# Residual splitting under off-resonance CW decoupling

## The four-level model

Take two spins 1/2 of different isotopes. Spin $I$ is observed while $S$ is irradiated continuously at offset $d$ with amplitude (nutation frequency) $\nu_1$. Assume the rotating-wave approximation, a secular scalar coupling $J$, no relaxation and no action of the irradiation on $I$. In the doubly rotating frame, with $I$ on resonance,

$$H/h=dS_z+\nu_1S_x+JI_zS_z .$$

Spin operators are dimensionless; $J$, $d$ and $\nu_1$ are positive and in hertz.

**Predict:** which conserved quantity splits this matrix, and what are the levels?

Since $I_z$ commutes with $H$, there are two $2\times2$ blocks, with $I_z=\pm\tfrac12$. In each, $S$ sees an effective field $(\nu_1,0,d\pm J/2)$ of magnitude

$$\Omega_\pm=\sqrt{(d\pm J/2)^2+\nu_1^2}.$$

The levels are $\sigma\Omega_+$ and $\sigma\Omega_-$, where $\sigma=\pm\tfrac12$ is the projection of $S$ on the respective field. The scalar product gives the angle $\Delta$ between the fields:

$$\cos\Delta=\frac{d^2+\nu_1^2-J^2/4}{\Omega_+\Omega_-}.$$

## The spectrum

**Predict:** does flipping $I$ give two lines or four?

The operator $I_x$ connects the blocks without acting on $S$, so intensities are squared overlaps of $S$ states quantised along different axes. Changing $\sigma$ has weight $p=\sin^2(\Delta/2)$ and gives satellites at $\pm(\Omega_++\Omega_-)/2$. Keeping $\sigma$ has weight $1-p$ and gives lines at $\pm(\Omega_+-\Omega_-)/2$.

Of these four lines, the inner two are the stronger when $d^2+\nu_1^2>J^2/4$. These main lines are split by

$$\boxed{J_r=\sqrt{(d+J/2)^2+\nu_1^2}-\sqrt{(d-J/2)^2+\nu_1^2}.}$$

Starting from a deviation density operator proportional to $I_x$, the normalised signal is

$$G(t)=(1-p)\cos(\pi J_rt)+p\cos[\pi(\Omega_++\Omega_-)t].$$

## Comparison with the general statement

**Predict:** what survives of the coupling when $\Omega=\sqrt{d^2+\nu_1^2}\gg J$?

A first-order effective Hamiltonian retains the part of a perturbation that commutes with the dominant term. Here that term is $\Omega S_{z'}$, with $z'$ along $(\nu_1,0,d)$. Projecting $S_z$ on $z'$ leaves the coupling $J_1I_zS_{z'}$, with

$$J_1=\frac{Jd}{\sqrt{d^2+\nu_1^2}}.$$

Expanding the four-level result in $J$ recovers this splitting and supplies its correction:

$$J_r=J_1\left[1-\varepsilon+O(J^4/\Omega^4)\right],\qquad \varepsilon=\frac{J^2\nu_1^2}{8\Omega^4}.$$

## Numbers

Model a methyl-bearing process gas by an isolated $^{13}\mathrm{CH_3}$ group with an assumed $J=$ 140 Hz, and first consider one carbon–proton pair. An offset of 2 ppm at a proton frequency of 400 MHz gives $d=$ 800 Hz.

**Predict:** can $J_1$ be accurate even when $\nu_1<J$?

| $\nu_1$ (Hz) | $J_r$ (Hz) | $J_1$ (Hz) | $\varepsilon$ | $p$ |
|---|---|---|---|---|
| 100 | 138.911 | 138.919 | 5.80 × 10⁻⁵ | 1.18 × 10⁻⁴ |
| 1000 | 87.378 | 87.457 | 9.11 × 10⁻⁴ | 0.00182 |
| 5000 | 22.117 | 22.119 | 9.32 × 10⁻⁵ | 1.86 × 10⁻⁴ |

It can: in every row $\varepsilon$ matches the relative deficit $1-J_r/J_1$ to within 1% of its value. The condition $\nu_1\gg J$ is sufficient, but a large offset also secures $\Omega\gg J$.

The exact splitting $J_r$ is compared with the first-order $J_1$ as $\nu_1$ varies, at fixed $J=$ 140 Hz and for two offsets. At $d=$ 800 Hz the curves are indistinguishable at every amplitude. At $d=$ 40 Hz, below $J/2$, they merge only once $\nu_1$ exceeds $J$: under weak irradiation $J_1$ tends to $J$, whereas $J_r$ tends to $2d$.

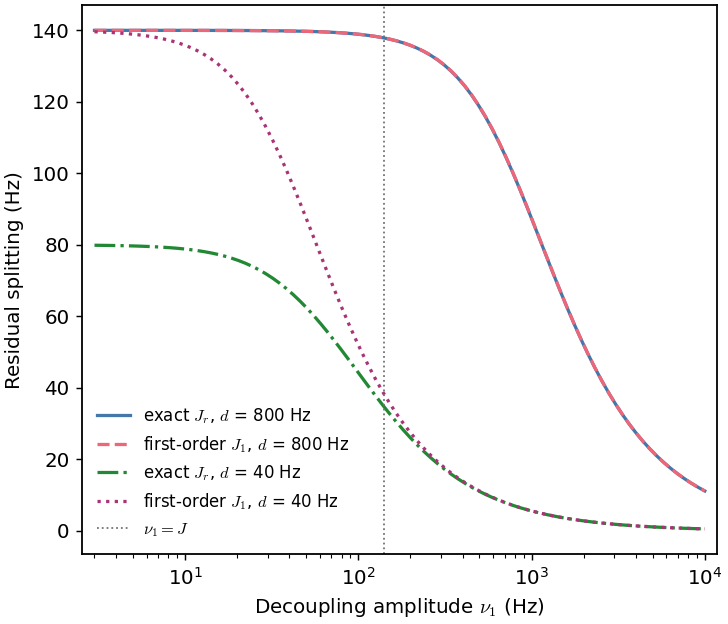

## From doublet to quartet

**Predict:** do three equivalent protons change the spacing?

Omit proton–proton coupling. At fixed $I_z$ the protons then evolve independently, so the signal is $G(t)^3$. Its terms whose frequencies do not contain $\Omega_++\Omega_-$ form a quartet:

- Lines at $\pm3J_r/2$ each have weight $(1-p)^3/8$.
- Lines at $\pm J_r/2$ each have weight $3(1-p)^3/8+3p^2(1-p)/4$.

The intensities tend to 1:3:3:1 as $p\to0$, and the spacing is that of the pair. At $\nu_1=$ 1000 Hz the model quartet's spacing has shrunk from 140 Hz to 87.4 Hz.